Stress-thickness curve of a sputtered Mo film whose grains widen linearly with thickness

QUESTION

I deposit molybdenum by sputtering at high pressure, and I want to model the growth stress without any contribution from energetic particles. The growth rate is 0.1 nm/s and the final thickness is 200 nm. The grain width at the surface increases linearly with thickness.

For a fixed grain width L, I was given this stress for a newly grown layer:

σ = σ_C + (σ_T − σ_C) exp(−βD/(RL))

Where does this expression come from? If L changes during growth, can the force per width be written in closed form, or do I have to integrate numerically? I would also like to know whether the curve can start out compressive and turn tensile while all the process settings stay fixed.

ANSWER

The force per width has a closed form with one special function, the exponential integral. The curve can also turn from compressive to tensile at fixed settings, because the layer stress depends on the grain width. The derivation below starts from the kinetics of one layer.

1. Conventions and premises

Tensile stress is positive. The thickness h is counted from the moment the film becomes continuous, and the force per width S(h) is set to zero there. The height of a layer above that starting level is z. The premises are:

(a) Weak bombardment means here that energetic particles add no stress. Stress arises from the closing of grain boundaries and from the insertion of atoms into them.

(b) The substrate holds the lateral dimensions of every layer fixed. The stress is equal in both in-plane directions, and the film has biaxial modulus M.

(c) A layer of height b starts with the stress σ_T when its grain boundaries close. It exchanges atoms with the surface while it is the top layer, which takes the time b/R at growth rate R.

(d) Insertion adds a width u per grain, in both in-plane directions. Its rate is linear in the distance from the stress σ_C at which insertion stops:

du/dt = K (σ − σ_C), with K = βD/(Mb).

Here D is the surface diffusivity. The second equation defines the dimensionless coefficient β.

(e) Once buried, a layer keeps its stress and its grain width. Coarsening takes place at the growing surface, where L = L₀ + ah with a > 0 and L₀ > 0.

(f) σ_T, σ_C, β, D and R are constant, and σ_T > σ_C.

2. Stress of one layer

The lateral dimensions are fixed, so an inserted width u lowers the elastic strain of a grain of width L by u/L. The stress falls by Mu/L:

σ = σ_T − Mu/L.

Differentiate at fixed L and insert the rate law:

dσ/dt = −(M/L) du/dt = −(MK/L)(σ − σ_C) = −[βD/(bL)](σ − σ_C).

This is a linear first-order equation. With σ = σ_T at t = 0 its solution is

σ(t) = σ_C + (σ_T − σ_C) exp[−βDt/(bL)].

Exchange ends at t = b/R. The layer height b cancels in the exponent, which leaves

σ = σ_C + (σ_T − σ_C) exp(−Λ/L), with Λ = βD/R.

This is the expression you were given. Since D/R is a length and β is a pure number, Λ is a length. A wide grain stays closer to σ_T because the same inserted width is a smaller strain in it.

3. From layers to the film

A layer at height z formed when the surface grain width was L₀ + az. By premise (e) it keeps the stress

σ(z) = σ_C + (σ_T − σ_C) exp[−Λ/(L₀ + az)].

The force per width is the sum of bσ over all layers. Since σ(z) increases with z, the sum taken at the lower edges of the layers differs from the integral by at most b[σ(h) − σ(0)]. This difference vanishes as b → 0 at fixed Λ, so in the continuum limit

S(h) = ∫₀ʰ σ(z) dz = σ_C h + (σ_T − σ_C) ∫₀ʰ exp[−Λ/(L₀ + az)] dz.

Now take the grain width s = L₀ + az as the variable, with dz = ds/a:

S(h) = σ_C h + [(σ_T − σ_C)/a] ∫ exp(−Λ/s) ds, from s = L₀ to s = L₀ + ah.

4. The remaining integral

Integrate by parts, using d[exp(−Λ/s)]/ds = (Λ/s²) exp(−Λ/s):

∫ exp(−Λ/s) ds = s exp(−Λ/s) − Λ ∫ exp(−Λ/s) ds/s.

For the last integral put x = Λ/s, so that ds/s = −dx/x. It becomes −∫ exp(−x) dx/x. The exponential integral is defined for x > 0 by

E₁(x) = ∫ exp(−t) dt/t, from t = x to ∞,

and has the derivative −exp(−x)/x. The last integral is therefore E₁(Λ/s), up to a constant. An antiderivative of exp(−Λ/L) is

F(L) = L exp(−Λ/L) − Λ E₁(Λ/L).

Differentiation confirms it. The first term gives (1 + Λ/L) exp(−Λ/L), the second gives −(Λ/L) exp(−Λ/L), and the sum is exp(−Λ/L).

The result is

S(h) = σ_C h + [(σ_T − σ_C)/a] [F(L₀ + ah) − F(L₀)].

For a → 0 the difference quotient [F(L₀ + ah) − F(L₀)]/a tends to h exp(−Λ/L₀). The curve then becomes a straight line whose slope is the fixed-grain stress.

5. Shape of the curve

The slope is the stress of the newest layer:

dS/dh = σ_C + (σ_T − σ_C) exp(−Λ/L).

The second derivative is

d²S/dh² = a(σ_T − σ_C)(Λ/L²) exp(−Λ/L) > 0,

so the curve bends upward at every thickness.

Suppose σ_C < 0 < σ_T. The slope vanishes when exp(−Λ/L) = −σ_C/(σ_T − σ_C), that is, at the grain width

L* = Λ / ln[(σ_T − σ_C)/(−σ_C)].

If L₀ < L*, the film starts with compressive layers and S has a minimum at

h* = (L* − L₀)/a.

Beyond h* the new layers are tensile, although the film as a whole carries a compressive force until S crosses zero.

For thick films use exp(−x) = 1 − x + O(x²) and E₁(x) = −γ − ln x + O(x), where γ is Euler's constant. With x = Λ/L this gives

F(L) = L − Λ ln(L/Λ) − (1 − γ)Λ + O(Λ²/L).

Hence S/h tends to σ_T, with a correction that decays as (ln h)/h. For σ_T > 0 the force must eventually become positive. Since S rises steadily after its minimum, it crosses zero once, at a thickness h₀ > h*.

The growth rate enters through Λ = βD/R, so L* is proportional to 1/R. The compressive start disappears when L* ≤ L₀, which means

R ≥ R_c = βD / {L₀ ln[(σ_T − σ_C)/(−σ_C)]}.

6. Numbers for a model Mo film

The elastic constants are compiled room-temperature values for bcc Mo listed by Blaschke: C₁₁ = 463.7 GPa and C₁₂ = 157.8 GPa. As a model assumption, every grain has a (001) plane parallel to the surface.

An equal in-plane strain ε then has no shear component along the cube axes. The free surface requires zero normal stress, C₁₁ε_z + 2C₁₂ε = 0, so ε_z = −2C₁₂ε/C₁₁. The in-plane stress is (C₁₁ + C₁₂)ε + C₁₂ε_z = Mε, with

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁ = 514 GPa.

The other parameters are assumed:

elastic strain at boundary closing: ε_T = 0.2 %
stress at which insertion stops: σ_C = −0.4 GPa
kinetic product: βD = 2 nm²/s
initial grain width: L₀ = 10 nm
coarsening coefficient: a = 0.1

They give σ_T = Mε_T = 1.03 GPa. At your growth rate of 0.1 nm/s, Λ = 20 nm.

Start of the curve. The first layer has the stress −0.207 GPa, which is compressive.

Minimum. The layer stress changes sign at L* = 15.7 nm, which is reached at h* = 57.1 nm. The force per width there is S(h*) = −5.73 N/m.

Zero crossing. Setting the closed form to zero gives h₀ = 120 nm. At this thickness the compressive force of the lower layers is balanced by the tensile force of the upper ones.

End of growth. At h = 200 nm the grain width is 30 nm. The two values of the antiderivative are F(L₀ + ah) = 7.434 nm and F(L₀) = 0.3753 nm. Inserting them gives

S = 20.8 N/m.

The mean film stress S/h is 0.104 GPa, while the newest layer carries 0.333 GPa. The mean is lower because the film retains the stress of its earlier layers.

The force per width first falls to its minimum at h*, then rises and changes sign at h₀. The plot shows S(h) from the closed form, with R = 0.1 nm/s, βD = 2 nm²/s, L₀ = 10 nm, a = 0.1, σ_C = −0.4 GPa and σ_T = 1.03 GPa held fixed. Between the two marked thicknesses the curve already slopes upward, so the new layers are tensile while the total force is still compressive.

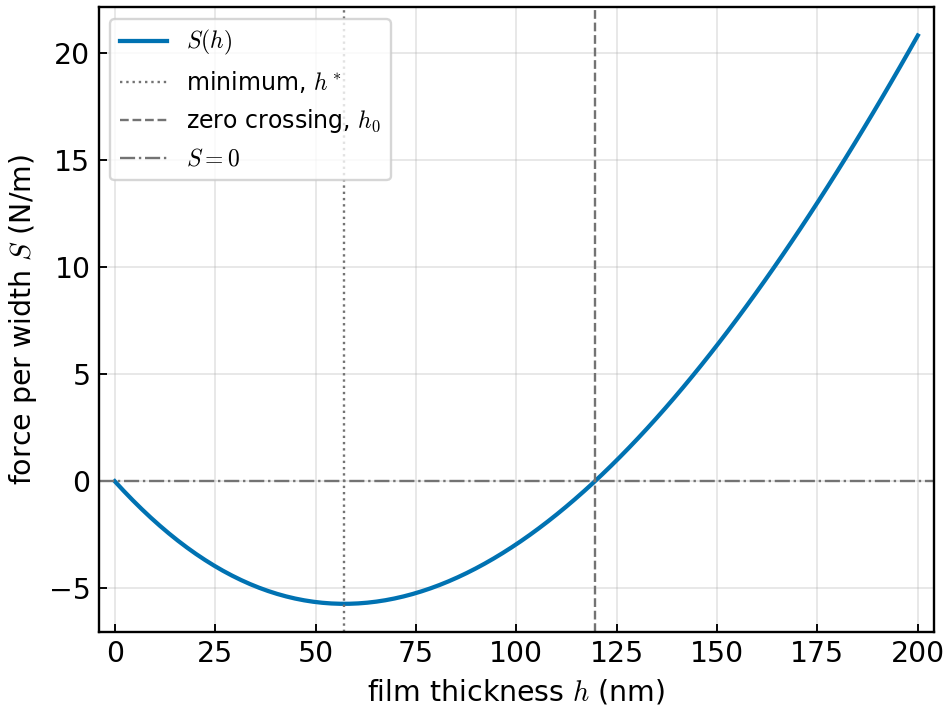

With the other parameters unchanged, the compressive start would vanish at growth rates of R_c = 0.157 nm/s and above. Your rate is below that limit, so this model film turns from compressive to tensile at fixed process settings. These stresses and thicknesses belong to the model, since they rest on the assumed parameters.